# Saturated grain relief in polysilicon polishing

**Student:** A polysilicon gate film has grains with a (100) face up and grains with a (111) face up. Suppose the two kinds polish at different rates under equal pressure. Then one kind sinks below the other, and the step between them should grow for as long as I polish. Why would it saturate?

**Lecturer:** Because the pressures do not stay equal. The grains that sink lose load to the grains that stand up, and this slows the first kind and speeds the second. The step stops growing when both kinds recede at the same rate. To turn that into a proof we need premises.

**Student:** Then state all of them. I want to know where each one enters.

**Lecturer:** Call the (100) grains type 1 and the (111) grains type 2.

1. **Geometry.** Type $i$ covers the area fraction $f_i>0$, with $f_1+f_2=1$. The grain boundaries are vertical, so the fractions stay constant as the film thins. All grains of type $i$ have the same surface height $z_i$, measured upward from the flat base of the film.
2. **Removal.** Each type obeys Preston's law with its own constant coefficient $K_i>0$:
$$-\frac{dz_i}{dt}=K_i\,p_i\,v .$$
Here $p_i$ is the pad force on type $i$ divided by the area of type $i$, and $v>0$ is the constant relative speed of pad and film.
3. **Load balance.** The applied pressure $P>0$, meaning total force over total area, is constant:
$$f_1p_1+f_2p_2=P .$$
4. **Pad response.** Define the relief as $h=z_1-z_2$, so $h>0$ means that type 1 stands higher. While both types touch the pad,
$$p_1-p_2=k\,h ,$$
with a constant stiffness $k>0$ in units of pressure per length.
5. **No adhesion.** The pad pushes and does not pull, so $p_i\ge 0$. If premises 3 and 4 together would demand a negative pressure on one type, that type carries no load and the other carries all of it.

## The two pressures

**Student:** I can shorten this. The low grains feel the applied pressure $P$, and the high grains feel $P$ plus the extra $kh$. So for $h>0$ I write $p_2=P$ and $p_1=P+kh$.

**Lecturer:** Test that against premise 3.

**Student:** The area average is $f_1(P+kh)+f_2P=P+f_1kh$. That is more than $P$.

**Lecturer:** So your pad pushes harder than the machine does. The load added to one type has to be taken from the other. Solve the two linear equations instead. Put $p_1=p_2+kh$ into the load balance:
$$f_1(p_2+kh)+f_2p_2=P .$$
Since $f_1+f_2=1$, the terms in $p_2$ add up to $p_2$ itself, and
$$p_2=P-f_1kh .$$
Adding $kh$ and using $1-f_1=f_2$ gives
$$p_1=P+f_2kh .$$

**Student:** The fractions are crossed. The pressure on type 1 contains $f_2$.

**Lecturer:** Load balance requires it. The pressure changes are $+f_2kh$ on the area $f_1$ and $-f_1kh$ on the area $f_2$. The corresponding forces per total area are $+f_1f_2kh$ and $-f_1f_2kh$, and they cancel. The type with the smaller area takes the larger change of pressure.

**Student:** And these formulas hold for any $h$?

**Lecturer:** They hold as long as neither pressure is negative. The condition $p_1\ge0$ reads $h\ge-P/(f_2k)$, and $p_2\ge0$ reads $h\le P/(f_1k)$. So both types are in contact for
$$-\frac{P}{f_2k}\le h\le\frac{P}{f_1k}.$$
Call this the contact interval. A flat surface, $h=0$, lies inside it.

## The equation for the relief

**Lecturer:** Now differentiate $h=z_1-z_2$ and insert Preston's law for each type:
$$\frac{dh}{dt}=-v\,(K_1p_1-K_2p_2).$$
With the two pressures this becomes
$$\frac{dh}{dt}=-v\left[K_1(P+f_2kh)-K_2(P-f_1kh)\right].$$
Collect the terms without $h$ and the terms with $h$:
$$\frac{dh}{dt}=-v\left[P(K_1-K_2)+kh\,(f_2K_1+f_1K_2)\right].$$
Abbreviate
$$D=f_1K_2+f_2K_1 .$$
Both terms of $D$ are positive, so $D>0$.

**Student:** Let me check the sign. If type 1 polishes faster and the surface starts flat, then $dh/dt=-vP(K_1-K_2)<0$. Type 1 sinks, as it should.

**Lecturer:** And once $h$ is negative, the second term in the bracket is negative and opposes the first. The rate vanishes at
$$h_*=-\frac{P\,(K_1-K_2)}{k\,(f_1K_2+f_2K_1)} .$$
Its magnitude is
$$|h_*|=\frac{P\,|K_1-K_2|}{k\,(f_1K_2+f_2K_1)} .$$
The minus sign in $h_*$ says that the type with the larger coefficient ends up lower.

**Student:** I distrust that denominator. It looks like an average of the coefficients, but with the fractions on the wrong ones. I would have expected $f_1K_1+f_2K_2$.

**Lecturer:** Take a case that you can solve without the formula. Let type 1 cover nearly the whole film, $f_1\to1$. What is its pressure?

**Student:** It carries the whole load, so $p_1\to P$, and it recedes at the rate $K_1Pv$.

**Lecturer:** The rare grains of type 2 must keep up with that rate if the step is to stay constant.

**Student:** Then $K_2p_2=K_1P$, so $p_2=PK_1/K_2$. The pad response gives
$$h=\frac{p_1-p_2}{k}=\frac{P}{k}\left(1-\frac{K_1}{K_2}\right)=-\frac{P(K_1-K_2)}{kK_2}.$$
The denominator contains $K_2$, the coefficient of the rare type.

**Lecturer:** The crossed average $D$ tends to $K_2$ when $f_1\to1$. Your straight average tends to $K_1$ and fails for $K_1\ne K_2$.

**Student:** That argument used no differential equation. Can I do the general case in the same way?

**Lecturer:** Yes, and it gives an independent derivation of $h_*$. A constant step requires equal rates, $K_1p_1=K_2p_2$. Hence $p_1=cK_2$ and $p_2=cK_1$ with a common factor $c$. Load balance gives $c\,(f_1K_2+f_2K_1)=P$, so $c=P/D$ and
$$p_{1*}=\frac{PK_2}{D},\qquad p_{2*}=\frac{PK_1}{D}.$$
The pad response then gives
$$h_*=\frac{p_{1*}-p_{2*}}{k}=\frac{P(K_2-K_1)}{kD},$$
which is the same value.

## Why the relief goes there

**Student:** Then why did we write the differential equation at all?

**Lecturer:** Equal rates tell you where the step could rest. They do not tell you that it gets there. A pencil balanced on its tip also has a resting position.

**Student:** Fair. Show me that this one is approached.

**Lecturer:** By the definition of $h_*$, we have $P(K_1-K_2)=-kDh_*$. Substitute this in the equation for the relief:
$$\frac{dh}{dt}=-vkD\,(h-h_*) .$$
Define the time constant
$$\tau=\frac{1}{vkD}>0 .$$
Then
$$\frac{d}{dt}\left[(h-h_*)\,e^{t/\tau}\right]=\left[\frac{dh}{dt}+\frac{h-h_*}{\tau}\right]e^{t/\tau}=0 ,$$
so the first bracket keeps its initial value $h_0-h_*$, where $h_0=h(0)$. Therefore
$$h(t)=h_*+(h_0-h_*)\,e^{-t/\tau}.$$
Because $\tau$ is positive, the deviation from $h_*$ decays. For a flat start,
$$h(t)=h_*\left(1-e^{-t/\tau}\right).$$

**Student:** So a faster pad gives a smaller step?

**Lecturer:** Look for $v$ in $h_*$.

**Student:** It isn't there. It appears in $\tau$.

**Lecturer:** The speed multiplies both removal rates, so it cannot change the pressures at which they are equal. Doubling $v$ halves $\tau$ and leaves $h_*$ as it was. With the pressure it is the other way round. Doubling $P$ doubles $|h_*|$ and leaves $\tau$ as it was. A stiffer response, a larger $k$, reduces both in proportion to $1/k$.

## Do both types stay in contact?

**Student:** Here is my main objection. You used the pressures for full contact. If the coefficients differ enough, the fast grains could sink so far that the pad no longer reaches them. Then your $h_*$ is fiction.

**Lecturer:** Look at the resting pressures $PK_2/D$ and $PK_1/D$. Can either be zero or negative?

**Student:** Not with positive coefficients. So $h_*$ lies inside the contact interval, whatever the ratio $K_1/K_2$.

**Lecturer:** You can also read off the distance to the edges. From $p_{1*}=P+f_2kh_*$ we get
$$h_*+\frac{P}{f_2k}=\frac{p_{1*}}{f_2k}=\frac{PK_2}{f_2kD}>0 ,$$
and from $p_{2*}=P-f_1kh_*$ we get
$$\frac{P}{f_1k}-h_*=\frac{p_{2*}}{f_1k}=\frac{PK_1}{f_1kD}>0 .$$

**Student:** That covers the end point. What about the way there?

**Lecturer:** Write the solution as
$$h(t)=e^{-t/\tau}\,h_0+\left(1-e^{-t/\tau}\right)h_* .$$
The two weights are non-negative and add up to 1, so $h(t)$ lies between $h_0$ and $h_*$. If $h_0$ is in the contact interval, both ends are in it, and so is everything between them. Contact is therefore a condition on the start. Once it is met, the motion preserves it.

**Student:** Then let me start outside. An earlier step left the type 1 grains so high that the pad misses type 2 altogether.

**Lecturer:** Then $h_0>P/(f_1k)$. By premise 5, $p_2=0$, and load balance gives $p_1=P/f_1$. The relief obeys
$$\frac{dh}{dt}=-\frac{K_1Pv}{f_1},$$
a constant negative rate. It reaches the edge of the contact interval after the finite time
$$t_c=\frac{f_1}{K_1Pv}\left(h_0-\frac{P}{f_1k}\right).$$
From then on the exponential law applies. If type 2 stands too high instead, $h_0<-P/(f_2k)$, the same reasoning gives $dh/dt=+K_2Pv/f_2$, and the relief rises to the other edge in a finite time. So the relief tends to $h_*$ from every starting value, provided that the film is thick enough to last.

**Student:** What if one type does not polish at all?

**Lecturer:** That violates $K_2>0$, but you can take the limit $K_2\to0$. Then $D\to f_2K_1$ and
$$h_*\to-\frac{P}{f_2k}.$$

**Student:** That is the edge of the contact interval, where $p_1=0$.

**Lecturer:** Yes. The fast grains sink until they carry no load, and removal stops. For any positive $K_2$ the resting point stays inside the interval.

## How much film is removed meanwhile

**Student:** For a gate film I also care about the thickness that is left. Do I have to integrate both Preston laws over time?

**Lecturer:** There is a shorter way. Let $\Delta_i$ be the thickness removed from type $i$ up to time $t$. Divide each Preston law by its coefficient, multiply by the area fraction, and add:
$$\frac{f_1}{K_1}\frac{d\Delta_1}{dt}+\frac{f_2}{K_2}\frac{d\Delta_2}{dt}=v\,(f_1p_1+f_2p_2)=vP .$$
The unknown pressures have combined into the applied one. Integration from time zero gives
$$\frac{f_1\Delta_1}{K_1}+\frac{f_2\Delta_2}{K_2}=vPt .$$

**Student:** That is one equation for two unknowns.

**Lecturer:** The relief supplies the second. Since $z_i$ falls by $\Delta_i$, we have $h-h_0=\Delta_2-\Delta_1$. Start flat, $h_0=0$, and insert $\Delta_2=\Delta_1+h$:
$$\Delta_1\left(\frac{f_1}{K_1}+\frac{f_2}{K_2}\right)=vPt-\frac{f_2h}{K_2}.$$
The bracket equals $(f_1K_2+f_2K_1)/(K_1K_2)=D/(K_1K_2)$. Hence
$$\Delta_1=\frac{K_1K_2}{D}\,vPt-\frac{f_2K_1}{D}\,h(t),$$
and adding $h$, with $1-f_2K_1/D=f_1K_2/D$,
$$\Delta_2=\frac{K_1K_2}{D}\,vPt+\frac{f_1K_2}{D}\,h(t).$$

**Student:** When $h$ has settled, both depths grow at the rate $vPK_1K_2/D$. Is that the average removal rate I would get from the fractions?

**Lecturer:** It is the harmonic average. The common rate is
$$r_*=\frac{vP}{f_1/K_1+f_2/K_2}.$$
At the flat start the pressures are equal, and the area-averaged rate is the arithmetic one, $vP(f_1K_1+f_2K_2)$. The difference between the two coefficients is
$$f_1K_1+f_2K_2-\frac{K_1K_2}{D}=\frac{f_1f_2(K_1-K_2)^2}{D}\ge0 .$$
To see this, multiply $f_1K_1+f_2K_2$ by $D$. The product is $f_1f_2(K_1^2+K_2^2)+(f_1^2+f_2^2)K_1K_2$. Subtract $K_1K_2=(f_1+f_2)^2K_1K_2$, and what remains is $f_1f_2(K_1^2+K_2^2-2K_1K_2)$. So for unequal coefficients the film as a whole polishes more slowly once the relief has formed.

**Student:** Because the load has moved to the grains that polish slowly.

**Lecturer:** Yes: $p_{1*}/p_{2*}=K_2/K_1$.

## A gate film in numbers

**Student:** Now put numbers in.

**Lecturer:** Take a model polysilicon gate film, flat at the start and 150 nm thick. The (100) grains cover the fraction $f_1=$ 0.4 and the (111) grains the rest, $f_2=$ 0.6. The applied pressure is 20000 Pa, the speed is 1 m/s, and we polish for 30 s. Three parameters are assumed: $K_1=$ 1.2 × 10⁻¹³ Pa$^{-1}$ for (100), $K_2=$ 0.8 × 10⁻¹³ Pa$^{-1}$ for (111), and a pad stiffness $k=$ 2000 Pa/nm.

**Student:** So it is an assumption that (100) is the faster face?

**Lecturer:** It is, and the results belong to this model film. If you exchange the two coefficients, $h_*$ changes sign, and its magnitude changes too, because the fractions are unequal. Begin with the crossed average.

**Student:** $D=f_1K_2+f_2K_1=$ 1.04 × 10⁻¹³ Pa$^{-1}$. Then
$$h_*=-\frac{P(K_1-K_2)}{kD}$$
is −3.85 nm. The (100) grains end up lower by 3.85 nm.

**Lecturer:** Check the contact.

**Student:** The contact interval runs from −16.7 nm to 25 nm, and $h_*$ lies inside. The resting pressures are 1.54 × 10⁴ Pa on (100) and 2.31 × 10⁴ Pa on (111). Both are positive.

**Lecturer:** Do the rates agree?

**Student:** $K_1p_{1*}v$ is 1.85 nm/s, and $K_2p_{2*}v$ is 1.85 nm/s. They agree. The time constant $\tau=1/(vkD)$ is 4.81 s.

**Lecturer:** Is the polish long enough for the step to settle?

**Student:** At the end the factor $e^{-t/\tau}$ is 0.00195. That is the fraction of the final step still missing. The relief is then −3.84 nm.

**Lecturer:** And the film that is left?

**Student:** From the formulas for $\Delta_1$ and $\Delta_2$, the polish removes 58.0 nm from the (100) grains and 54.2 nm from the (111) grains. The remaining thicknesses are 92.0 nm and 95.8 nm.

**Lecturer:** Now halve the pressure and double the speed. What changes?

**Student:** The product $vP$ is the same, so the settled removal rate is the same. The saturated step halves to 1.92 nm, and the time constant halves to 2.40 s. In this model, that exchange gives a flatter gate film at the same settled rate.

**Lecturer:** What does each of the two changes do to the relief on its own? The plot shows $h(t)$ from a flat start, with $f_1=$ 0.4, $K_1=$ 1.2 × 10⁻¹³ Pa$^{-1}$, $K_2=$ 0.8 × 10⁻¹³ Pa$^{-1}$ and $k=$ 2000 Pa/nm held fixed. Doubling the speed brings the relief to the same final level sooner, while halving the pressure halves the step at every time.

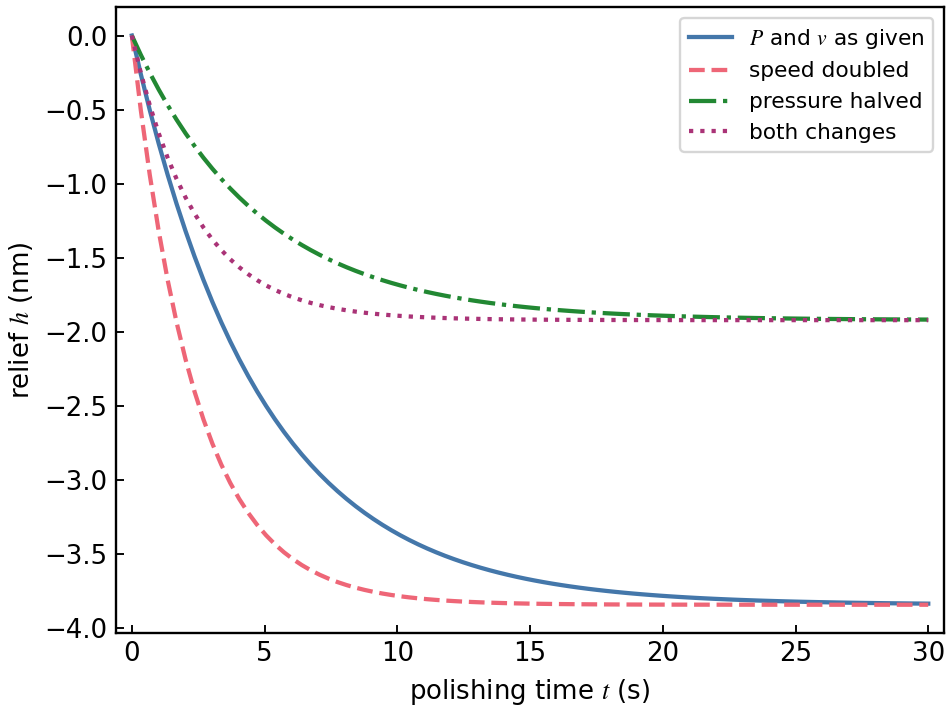

